# Office hours: when hopping hands over to diffusion

**Student:** My kinetic Monte Carlo stage moves self-interstitials in silicon between cells of 1 nm. It then passes the profile to a diffusion solver with the same diffusivity. Why should the two stages disagree at all?

**Lecturer:** They damp a concentration wave at different rates. To find the difference we need a definite model. Cells sit at $x_j = ja$ on an infinite line. Walkers are independent, and each one hops at rate $k$ to the left neighbour and at rate $k$ to the right one, so it leaves its cell at the total rate $2k$. There are no sources, sinks or traps. Let $n_j(t)$ be the expected number of walkers in cell $j$, averaged over the random hops.

## Problem 1: the damping rate on the cells

Write the balance for $n_j$. Find the rate $\Gamma(q)$ at which the wave

$$n_j(t) = \bar n + A(t)\cos(qaj+\varphi)$$

decays, where $\bar n$ and $\varphi$ are constants.

### Solution

**Student:** Cell $j$ gains $k n_{j-1}$ and $k n_{j+1}$ per unit time and loses $2k n_j$:

$$\frac{dn_j}{dt} = k\,(n_{j+1}+n_{j-1}-2n_j).$$

The constant $\bar n$ cancels on the right. With $\theta = qa$, the sum of the two neighbouring cosines is

$$\cos(\theta j+\varphi+\theta)+\cos(\theta j+\varphi-\theta) = 2\cos\theta\,\cos(\theta j+\varphi).$$

The right side is therefore $-2k(1-\cos\theta)$ times the wave itself, and

$$\frac{dA}{dt} = -\Gamma A,\qquad \Gamma(q) = 2k\,(1-\cos qa) = 4k\sin^2\frac{qa}{2}.$$

But this is periodic in $q$. Does a very short wave then hardly decay?

**Lecturer:** Adding $2\pi/a$ to $q$ adds $2\pi j$ to the phase in cell $j$, which leaves every $n_j$ unchanged. The very short wave is a long wave under another name. We therefore label waves by $0<q\le\pi/a$; a negative $q$ is covered by changing the sign of $\varphi$. On this interval $\Gamma$ rises from zero to $4k$.

## Problem 2: matching the diffusivity

The solver uses $\partial c/\partial t = D\,\partial^2 c/\partial x^2$ for the number per length $c$. Choose $k$ so that both descriptions damp long waves alike, and find the first deviation.

### Solution

**Student:** A wave $\cos(qx+\varphi)$ in the diffusion equation decays at the rate $Dq^2$. On the cells I expand the cosine:

$$2k(1-\cos qa) = 2k\left(\frac{q^2a^2}{2}-\frac{q^4a^4}{24}+\frac{q^6a^6}{720}-\dots\right).$$

Taking out the first term gives

$$\Gamma(q) = ka^2q^2\left(1-\frac{q^2a^2}{12}+\frac{q^4a^4}{360}-\dots\right).$$

The ratio $\Gamma/(Dq^2)$ tends to one as $qa\to0$ if

$$D = ka^2,\qquad k = \frac{D}{a^2}.$$

Some books write $D = a^2\nu/2$. Is my factor off by two?

**Lecturer:** That form uses the total hop rate $\nu = 2k$. Inserting it gives $a^2(2k)/2 = ka^2$, so the two agree. Here $k$ is the rate each way.

## Problem 3: a bound in place of a truncated series

Define the relative shortfall of the damping rate, with $D=ka^2$ and $\theta=qa$:

$$\varepsilon(\theta) = 1-\frac{\Gamma}{Dq^2} = 1-\frac{2(1-\cos\theta)}{\theta^2}.$$

**Student:** I don't trust a series cut after two terms when $\theta$ may reach $\pi$.

**Lecturer:** Then prove, for every $\theta>0$,

$$\frac{\theta^2}{12}-\frac{\theta^4}{360}\;\le\;\varepsilon(\theta)\;\le\;\frac{\theta^2}{12},$$

and show that $\varepsilon$ is positive and grows with $\theta$ up to $\theta=\pi$.

### Solution

**Student:** I start from $\sin\theta\le\theta$ for $\theta\ge0$ and integrate from zero again and again. Integration keeps the inequality:

$$1-\cos\theta\le\frac{\theta^2}{2},\qquad \theta-\sin\theta\le\frac{\theta^3}{6},\qquad \frac{\theta^2}{2}-(1-\cos\theta)\le\frac{\theta^4}{24}.$$

Multiplying the last one by $2/\theta^2$ gives $\varepsilon\le\theta^2/12$. Two more integrations give

$$\frac{\theta^4}{24}-\left[\frac{\theta^2}{2}-(1-\cos\theta)\right]\le\frac{\theta^6}{720}.$$

Multiplied by $2/\theta^2$ and rearranged, this is the lower bound.

**Lecturer:** And the growth?

**Student:** With $y=\theta/2$ the shortfall is $\varepsilon = 1-(\sin y/y)^2$. The derivative of $\sin y/y$ is $(y\cos y-\sin y)/y^2$. It is negative for $0<y<\pi/2$ because $\tan y>y$ there, and at $y=\pi/2$ it equals $-1/y^2$. So $\sin y/y$ falls from one and stays positive, and $\varepsilon$ rises from zero.

At the shortest wave, $\theta=\pi$, the shortfall is $1-4/\pi^2$, or 59.5 percent. The estimate $\theta^2/12$ gives 82.2 percent there.

**Lecturer:** The estimate errs on the high side, as your bound demands. It can therefore serve as a guarantee: $\varepsilon\le\eta$ holds whenever $qa\le\sqrt{12\eta}$. In terms of the wavelength $\lambda=2\pi/q$, the sufficient condition is

$$\lambda\ge\frac{\pi a}{\sqrt{3\eta}}.$$

## Problem 4: a correct variance can hide the error

**Student:** I release all walkers in one cell and measure their mean square displacement. It comes out as $2Dt$. Doesn't that show that the hopping is diffusion?

**Lecturer:** It tests the second moment. Find the fourth cumulant of the position as well, for a walker that starts at $j=0$, and compare it with that of the diffusion equation.

### Solution

**Student:** Let $P_j(t)$ be the probability of finding the walker in cell $j$, and let $G(\theta,t)=\sum_j P_j e^{i\theta j}$. The balance of Problem 1 holds for $P_j$ too. Shifting the summation index turns the two neighbour terms into $e^{-i\theta}G$ and $e^{i\theta}G$, so

$$\frac{\partial G}{\partial t} = -2k(1-\cos\theta)\,G,\qquad G(\theta,0)=1.$$

Hence

$$\ln G = -2kt(1-\cos\theta) = -2kt\,\frac{\theta^2}{2}+2kt\,\frac{\theta^4}{24}-\dots$$

The cumulants $\kappa_m$ of $j$ are defined by $\ln G=\sum_m\kappa_m(i\theta)^m/m!$. I read off $\kappa_2=\kappa_4=2kt$. For the position $x=ja$, whose mean is zero,

$$\langle x^2\rangle = 2kta^2 = 2Dt,\qquad \langle x^4\rangle-3\langle x^2\rangle^2 = 2kta^4 = 2Da^2t.$$

**Lecturer:** The diffusion equation turns a point release into a Gaussian of variance $2Dt$, whose fourth cumulant is zero. What is the difference relative to the squared variance?

**Student:** The excess kurtosis is

$$\frac{2Da^2t}{(2Dt)^2} = \frac{a^2}{2Dt} = \frac{1}{2kt}.$$

It is the inverse of the mean number of hops per walker. So my variance test passes for any cell size, and the error first appears in the fourth cumulant.

**Lecturer:** It is the same error as before. Put $\theta=qa$ in $\ln G$: the second term is $Da^2q^4t/12$, which is the correction $q^2a^2/12$ times $Dq^2t$.

## Problem 5: what the hand-over passes on

The hopping stage runs from $0$ to $t_h$, and the diffusion solver takes over until $t$. Assume that the hand-over keeps the amplitude and phase of each wave with $q<\pi/a$ and adds no other waves.

(a) Compare the final amplitude with that of a run which used the diffusion equation throughout.

(b) Measured against the starting amplitude, which wave has the greatest error at $t_h$ after many hops?

### Solution

**Student:** For (a), the two-stage amplitude is $A_0\exp[-\Gamma t_h-Dq^2(t-t_h)]$, and the reference is $A_0\exp[-Dq^2t]$. Their ratio is

$$R = \exp\left[(Dq^2-\Gamma)\,t_h\right] = \exp\left[\varepsilon\,Dq^2t_h\right]\le\exp\left[\frac{Da^2q^4t_h}{12}\right].$$

The final time $t$ has dropped out. Won't the solver repair anything?

**Lecturer:** It multiplies the wave and its error by the same factor. The relative error stays as it was at $t_h$, while the absolute error decays with the wave. That is why (b) asks for the absolute one.

**Student:** Let $N=kt_h$ and $s=Dq^2t_h=N\theta^2$. The difference at $t_h$, in units of $A_0$, is

$$\Delta = e^{-\Gamma t_h}-e^{-Dq^2t_h} = e^{-s}\left(e^{\varepsilon s}-1\right).$$

At fixed $s$ we have $\theta^2=s/N$. By Problem 3, $\varepsilon s$ approaches $s^2/(12N)$ as $N$ grows, so the leading term is

$$\Delta\simeq\frac{s^2e^{-s}}{12N}.$$

Its derivative with respect to $s$ is proportional to $(2s-s^2)e^{-s}$, which vanishes at $s=2$. There the leading term has its maximum:

$$\Delta_{\max}\simeq\frac{1}{3e^2N} = \frac{a^2}{3e^2Dt_h}.$$

**Lecturer:** Longer waves have a small rate error, and shorter ones have already died out. The maximum lies between them, at $q=\sqrt{2/(Dt_h)}$.

## Problem 6: cells of 1 nm for self-interstitials

Take a model of self-interstitials in silicon with an assumed diffusivity of 10⁻¹⁰ cm²/s and cubic cells of edge 1 nm. The profile depends on depth alone. The hand-over comes after 1 ms.

(a) Find $k$, the mean number of hops along the depth, and the excess kurtosis of a point release.

(b) Tabulate the error for wavelengths of 5, 10, 20 and 50 nm, and find the wave with the greatest absolute error.

(c) Which wavelengths have a damping rate within 1 percent of $Dq^2$, and which cell size guarantees this at 10 nm?

### Solution

**Student:** My cells are cubes, but we treated a line. What about sideways hops?

**Lecturer:** Side neighbours at the same depth hold equal expected numbers. Their exchanges cancel, and the balance along the depth is that of Problem 1.

**Student:** Then for (a), $k=D/a^2$ is 10000 per second each way. Up to the hand-over a walker makes on average $2kt_h$ = 20 hops along the depth. The root mean square displacement $\sqrt{2Dt_h}$ is 4.47 nm, and the excess kurtosis is 0.0500.

For (b), I evaluate $\varepsilon$ and both amplitudes without truncating the cosine. The amplitudes are fractions of $A_0$ at the hand-over.

| $\lambda$ (nm) | $\varepsilon$ (%) | $q^2a^2/12$ (%) | Hopping | Diffusion | $R$ |
|---|---|---|---|---|---|
| 5 | 12.5 | 13.2 | 9.96 × 10⁻⁷ | 1.39 × 10⁻⁷ | 7.183 |
| 10 | 3.25 | 3.29 | 0.0219 | 0.0193 | 1.137 |
| 20 | 0.820 | 0.822 | 0.376 | 0.373 | 1.008 |
| 50 | 0.132 | 0.132 | 0.854 | 0.854 | 1.000 |

The first row has the largest $R$ by far. Doesn't that spoil the profile?

**Lecturer:** Subtract the amplitudes instead of dividing them. In the first row the difference is 8.57 × 10⁻⁷ of the starting amplitude, and in the third row it is 0.00303. The wave with the largest relative error contributes less absolute error, if both start with equal amplitudes.

**Student:** So I look for the maximum of $\Delta$ over $0<qa\le\pi$ numerically. It lies at a wavelength of 14.0 nm and amounts to 0.456 percent of the starting amplitude. The formula $1/(3e^2N)$ gives 0.451 percent.

Hand-overs after 1, 2 and 4 ms are compared in the plot of $\Delta$ against wavelength, with the cells kept at 1 nm and the diffusivity at 10⁻¹⁰ cm²/s. Each curve has its maximum between the short waves, which have died out, and the long ones, which both descriptions damp almost alike. A later hand-over lowers this maximum and moves it to longer waves.

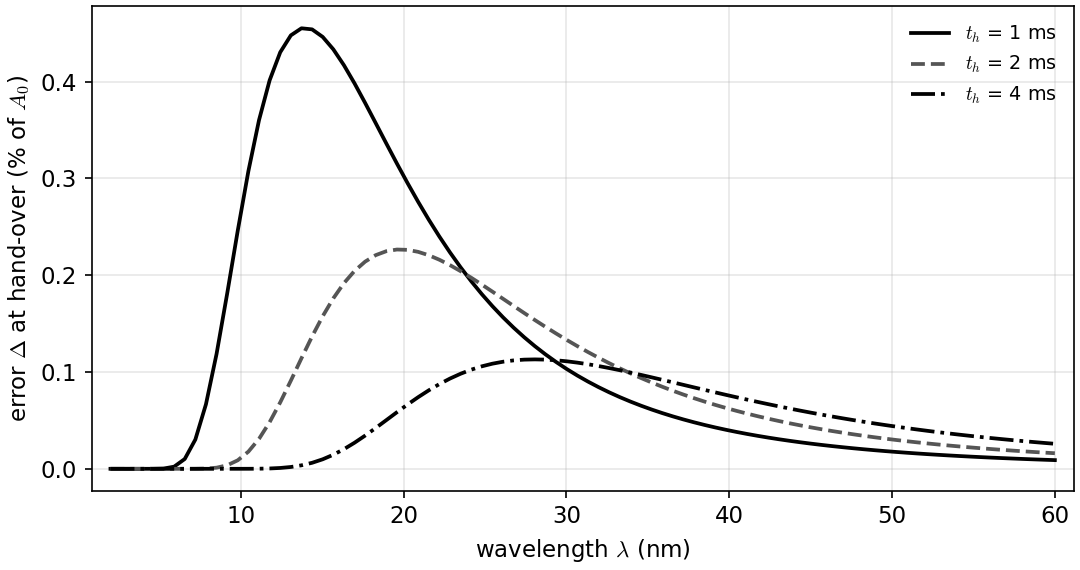

For (c), the sufficient condition of Problem 3 is $\lambda\ge\pi a/\sqrt{3\eta}$, or 18.14 nm. Solving $\varepsilon(\theta)=\eta$ itself gives 18.10 nm. Since $\varepsilon$ grows with $q$, all longer waves meet the tolerance as well.

At 10 nm the condition $qa\le\sqrt{12\eta}$ requires cells of at most 0.551 nm. Because $k=D/a^2$, each walker then hops 3.29 times as often. Can't I keep my cells and raise $k$ until this wave decays correctly?

**Lecturer:** Try it. The raised rate is $k'=k/(1-\varepsilon)$, with $\varepsilon$ taken at that wavelength. What happens to the variance?

**Student:** It becomes $2k'a^2t=2Dt/(1-\varepsilon)$, which is too large by 3.36 percent. In the limit of long waves the damping rate is too high by the same fraction. I would have moved the error from the short wave to the long ones.

**Lecturer:** A single rate $k$ scales $\Gamma$ at all $q$ by one factor, so it cannot remove a shortfall that depends on $q$. With $k=D/a^2$ the long waves and the variance are right, and the remaining error is bounded:

$$0<1-\frac{2k(1-\cos qa)}{Dq^2}\le\frac{q^2a^2}{12}\qquad\left(0<q\le\frac{\pi}{a}\right).$$